Fluorine released while oxygen cleans a fluorocarbon film

An oxygen discharge that removes fluorinated carbon from a quartz window turns the film into a source of fluorine. This problem finds the density of fluorine atoms in the chamber and the amount that reaches the pump as atoms.

PROBLEM

A quartz window carries a uniform CFₓ film on one side. Oxygen removes the film at a constant thickness rate R. The chamber data are:

- film area Af = 700 cm²
- film thickness d = 400 nm
- removal rate R = 2 nm/s
- chamber volume V = 0.03 m³
- wall area, without the film area, Aw = 0.6 m²
- pumping speed for fluorine atoms S = 0.2 m³/s
- gas temperature T = 400 K
- atomic masses mC = 12.011 amu and mF = 18.998 amu

Three parameters of the model are assumed:

- fluorine atoms per carbon atom x = 1.2
- mass density of the film ρ = 2 g/cm³
- probability that a fluorine atom is lost when it strikes the wall γ = 0.003

Find
(a) the carbon density N of the film and the release rate of fluorine atoms,
(b) the steady density nF of fluorine atoms and their partial pressure,
(c) the time to come within a fraction ε = 0.01 of the steady density, compared with the time to clear the film,
(d) the mass of fluorine pumped out as atoms during the whole clean,
(e) the response of nF to small changes in γ, S and x.

PREMISES

1. The film contains carbon and fluorine alone, and its composition is uniform.
2. All fluorine leaves the film as atoms. The carbon leaves as CO and CO₂.
3. The oxygen feed brings no fluorine, and the walls hold none at the start.
4. The gas is well mixed, so one density n describes the fluorine atoms everywhere.
5. Atoms are lost through the pump and at the wall area Aw. Reactions in the gas are left out of the model. The film, and the quartz once it is bare, take up no net fluorine.
6. S, T and γ stay constant, also after the film is gone.

DERIVATION

Release. In a time dt the film loses the volume R Af dt. It held N R Af dt carbon atoms and x times as many fluorine atoms. The release rate is therefore

G = x N R Af.

Pump. The pumping speed S is the volume of chamber gas removed per unit time, so the pump takes S n atoms per unit time.

Wall. Let u be the velocity component towards the wall. For a Maxwell distribution, the number of atoms that strike unit area per unit time is

J = n √(mF/(2π kB T)) ∫₀^∞ u exp(−mF u²/(2 kB T)) du = n √(kB T/(2π mF)).

The mean speed is v = √(8 kB T/(π mF)), which gives J = n v/4. A fraction 1 − γ of the striking atoms returns. For small γ this is nearly all of them, and the model uses the same Maxwell distribution for both directions. The wall then removes K n atoms per unit time, with

K = γ v Aw/4.

K has the unit of a pumping speed, m³/s.

Balance. The number of fluorine atoms in the chamber is V n, so

V dn/dt = G − (S + K) n.

In the steady state the left side is zero:

nF = x N R Af/(S + γ v Aw/4).

Starting from n = 0, the solution at constant R is

n(t) = nF [1 − exp(−t/τ)], with τ = V/(S + K).

SOLUTION

(a) Carbon density and release rate

Each carbon atom comes with x fluorine atoms, so the film mass per carbon atom is mC + x mF. Hence

N = ρ/(mC + x mF)
= (2 g/cm³)/(34.81 amu)
= 3.46 × 10²² cm⁻³.

The release rate is

G = x N R Af
= 1.2 × (3.46 × 10²² cm⁻³) × (2.00 × 10⁻⁷ cm/s) × (700 cm²)
= 5.81 × 10¹⁸ s⁻¹.

(b) Steady density and partial pressure

The mean speed of fluorine atoms at 400 K is

v = √(8 kB T/(π mF)) = 668 m/s.

The wall acts like a pump of speed

K = γ v Aw/4
= 0.003 × (668 m/s) × (0.6 m²)/4
= 0.300 m³/s.

This is larger than S, so the wall removes more atoms than the pump does. The steady density is

nF = G/(S + K)
= (5.81 × 10¹⁸ s⁻¹)/(0.500 m³/s)
= 1.16 × 10¹⁹ m⁻³
= 1.16 × 10¹³ cm⁻³.

With the ideal gas law, the partial pressure is

p = nF kB T = 0.0641 Pa.

(c) Time to reach the steady state

The time constant is

τ = V/(S + K)
= (0.03 m³)/(0.500 m³/s)
= 0.0599 s.

The density lies a fraction ε below nF when exp(−t/τ) = ε, which gives

tε = τ ln(1/ε) = 0.276 s.

In this time the oxygen removes R tε = 0.552 nm of film. Clearing the whole film takes

d/R = (400 nm)/(2 nm/s) = 200 s.

Since tε is less than a hundredth of d/R, the density stays within the fraction ε of nF for more than 99 hundredths of the clearing time.

(d) Fluorine pumped out as atoms

Integrate the balance from the start until long after the film is gone. The density is zero at both ends, so the left side integrates to zero. The integral of R over time is the thickness d. This leaves

x N d Af = (S + K) ∫ n dt.

The number of atoms that the pump removes is S ∫ n dt, or

Z = x N d Af × S/(S + K).

The rate R has dropped out. Under the premises above, a slower clean lowers the density of fluorine atoms but sends the same number of them to the pump.

The fluorine in the film has the mass

M = mF x N d Af = 36.7 mg.

The share pumped as atoms is S/(S + K) = 40.0 %, and its mass is

mF Z = 14.7 mg.

The other 22.0 mg is lost as atoms at the wall. The balance does not say whether it stays there or leaves in molecules. By conservation, the fluorine that enters the exhaust in all chemical forms together is at most M. An abatement estimate that must cover every form therefore starts from M, not from mF Z.

(e) Response to small changes

Differentiate ln nF with the other quantities fixed:

∂ ln nF/∂ ln γ = −K/(S + K) = −0.600
∂ ln nF/∂ ln S = −S/(S + K) = −0.400

A rise of 1 % in γ thus lowers nF by 0.600 %, to first order. The two responses add up to −1. Here the larger one belongs to γ, so an equal relative error in γ and in S does more harm through γ.

The plot below shows nF against γ, with S = 0.2 m³/s and the other data unchanged, together with the densities G/S for the pump alone and G/K for the wall alone. These two limits cross at γ = 0.00200, where K = S and nF is half of either limit. The assumed γ = 0.003 lies near this crossing, so both losses must be kept.

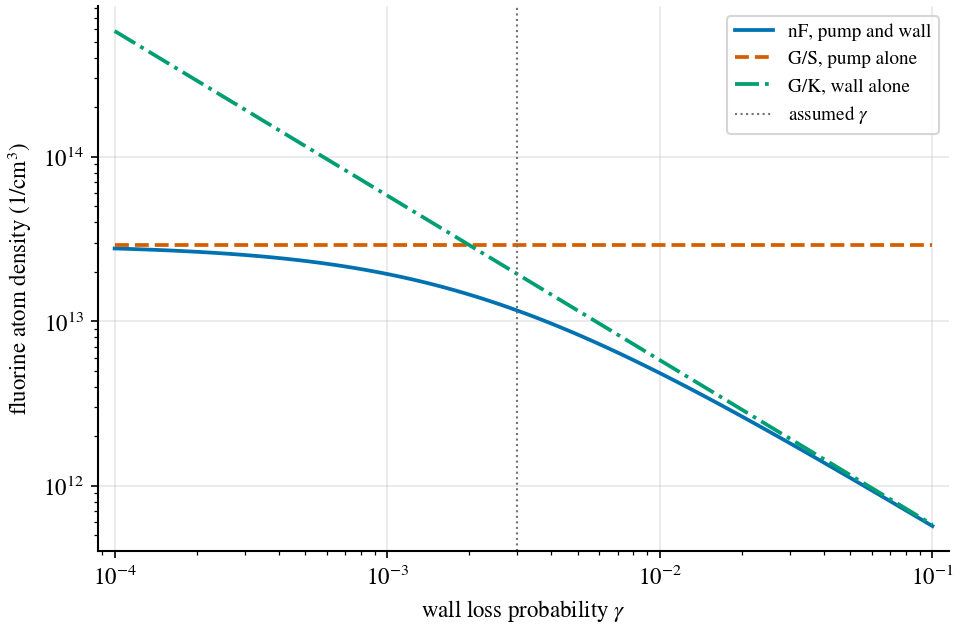

For x, note that N itself depends on x when ρ is fixed. The product is x N = x ρ/(mC + x mF), and

∂ ln nF/∂ ln x = mC/(mC + x mF) = 0.345.

The response is less than 1 because a film richer in fluorine, at the same mass density, contains fewer carbon atoms per volume.

RESULT

nF = x N R Af/(S + γ v Aw/4) = 1.16 × 10¹³ cm⁻³

The number belongs to the model film and chamber with the assumed x, ρ and γ. The formula holds for a well-mixed gas, small γ, and fluorine that leaves the film entirely as atoms.